Newton iterations for a cold silicon diode, started above the solution

PROBLEM

A source Vs = 5 V feeds a silicon diode to ground through a resistor R = 2000 Ω. A simulator finds the diode voltage V by plain Newton iteration with full steps. The starting guess is V(0) = 1.1 V at every temperature.

The diode model is

I = Is·[exp(V/a) − 1], a = n·kB·T/q,

Is(T) = I0·(T/T0)³·exp[−(Eg/kB)·(1/T − 1/T0)].

Data:
• Temperature T = 77 K; reference temperature T0 = 300 K.
• Assumed ideality factor n = 1.
• Assumed saturation current I0 = 10⁻¹⁴ A at T0.
• Band gap of silicon Eg = 1.12 eV (compiled value at 300 K, Wing 2021). The model assumes that Eg keeps this value at 77 K.
• Voltage tolerance 0.001 mV, applied to the error V(k) − V*, where V* is the solution.

(a) How many iterations bring V within one a of V*?
(b) How many more iterations guarantee the tolerance?
(c) Does the same guess cost more or fewer iterations at 77 K than at 300 K, by the count of part (a)?

SOLUTION

Step 1. Put the circuit equation in scaled form.

Current balance at the diode node reads

f(V) = (V − Vs)/R + Is·[exp(V/a) − 1] = 0.

Measure the error in units of a, and compare the diode conductance at the solution with 1/R:

u = (V − V*)/a, g = (R·Is/a)·exp(V*/a).

Subtracting f(V*) = 0 and multiplying by R/a gives

F(u) = u + g·(eᵘ − 1), F′(u) = 1 + g·eᵘ.

The balance at V* also gives g = (Vs − V* + R·Is)/a.

Step 2. Bound one Newton step.

One iteration maps u to u′ = u − F/F′, which rearranges to

u′ = u − 1 + (1 + g − u)/(1 + g·eᵘ). (1)

Over a common denominator this is

u′ = g·[1 + (u − 1)·eᵘ]/(1 + g·eᵘ).

For u > 0 the inequality e⁻ᵘ > 1 − u makes the bracket positive, so u′ > 0: the iterates stay above the solution. The same inequality shows that the fraction in (1) is less than e⁻ᵘ. Hence

u′ < u − 1 + e⁻ᵘ. (2)

Since e⁻ᵘ < 1, the iterates fall. If u(0) ≤ 1 + g, every later u also satisfies u ≤ 1 + g, and the fraction in (1) is not negative. Each step u − u′ therefore obeys

1 − e⁻ᵘ < u − u′ ≤ 1. (3)

In volts, a step is at most a = n·kB·T/q, and it is close to a when e⁻ᵘ is small. The condition u(0) ≤ 1 + g means V(0) ≤ Vs + a + R·Is. A guess between V* and the supply voltage meets it.

Step 3. Count the steps.

Let u(0) > 1, and let N be the first index with u(N) ≤ 1.

Lower bound: no step exceeds 1, so u(0) − N ≤ u(N) ≤ 1, and N ≥ u(0) − 1.

Upper bound: before index N all iterates exceed 1, so by (3) each step from them exceeds d = 1 − e⁻¹. Counting back from u(N−1) > 1 gives u(N−1−m) > 1 + m·d for m ≥ 1. By (3), the first N − 1 steps together fall short of N − 1 by less than

σ = Σ exp(−1 − m·d), summed over m = 1, 2, 3, …, which equals e⁻¹/(eᵈ − 1) = 0.417.

Since u(N−1) > 1, it follows that N < u(0) + σ. Together,

(V(0) − V*)/a − 1 ≤ N < (V(0) − V*)/a + σ. (4)

The count is thus the starting distance divided by n·kB·T/q, to within one iteration.

Step 4. Insert the numbers at 77 K.

Thermal scale: a = 6.64 mV.
Saturation current: Is = 5.46 × 10⁻⁷¹ A.

Solving the current balance for the exponential gives

V* = a·ln[1 + (Vs − V*)/(R·Is)].

The left side rises with V* and the right side falls, so there is one root: V* = 1.0322 V.

The starting distance is V(0) − V* = 67.8 mV, so u(0) = 10.22. The guess lies below Vs, so (4) applies:

9.22 ≤ N < 10.63.

One whole number fits: N = 10. This answers (a).

Step 5. Finish with quadratic convergence.

For u ≥ 0, e⁻ᵘ ≤ 1 − u + u²/2. Inserted in (2), this gives u′ < u²/2 for u > 0. Starting from u(N) ≤ 1, repeated use yields

u(N+m) ≤ 2·(1/2)^(2^m).

Multiplied by a, the bound is 0.0518 mV for m = 3 and 2.02 × 10⁻⁴ mV for m = 4. The second is below the tolerance of 0.001 mV. Four more iterations therefore suffice, 14 in total. This answers (b).

Step 6. Check against the iteration itself.

Newton's formula applied to f(V) in volts gives:

k = 0: V = 1.100000 V, u = 10.2
k = 1: V = 1.093365 V, u = 9.22
k = 2: V = 1.086730 V, u = 8.22
k = 8: V = 1.047329 V, u = 2.28
k = 9: V = 1.041372 V, u = 1.38
k = 10: V = 1.036404 V, u = 0.632
k = 11: V = 1.033296 V, u = 0.163
k = 12: V = 1.032297 V, u = 0.0126
k = 13: V = 1.032214 V, u = 7.9 × 10⁻⁵

The error first drops below one a at k = 10, as (4) predicts. It first meets the tolerance at k = 13, one iteration inside the guarantee of Step 5.

Step 7. Compare with 300 K.

At T0 the same formulas give:

a = 25.9 mV
V* = 0.6747 V
V(0) − V* = 425 mV
u(0) = 16.45

Formula (4) then leaves one whole number, N = 16.

The same guess therefore costs fewer iterations at 77 K in this model. Cooling divides the step scale a by 3.90, which by itself would raise the count. But the smaller saturation current moves V* up towards the guess, and the starting distance is divided by 6.27. The second factor is larger, so the quotient (V(0) − V*)/a falls.

How does the cost of the same guess change between the two temperatures? The plot shows both bounds of (4) against T, with V(0) = 1.1 V, Vs = 5 V, R = 2000 Ω and the diode parameters n, I0 and Eg held fixed. Both bounds rise steadily with temperature, and the counts found at 77 K and 300 K lie between them.

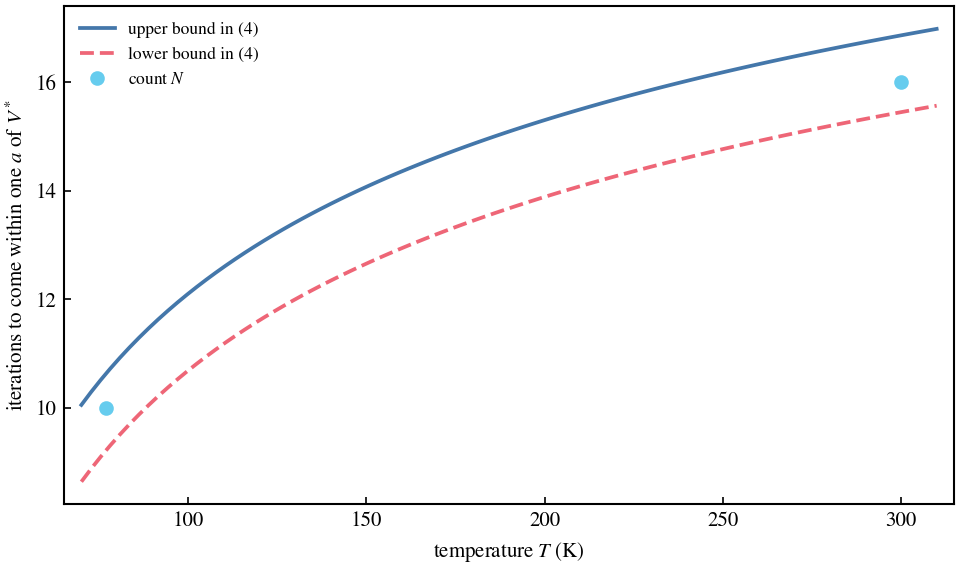

ANSWERS

(a) 10 iterations to come within 6.64 mV of V*.
(b) Four more guarantee an error below 0.001 mV.
(c) Fewer: 10 at 77 K against 16 at 300 K.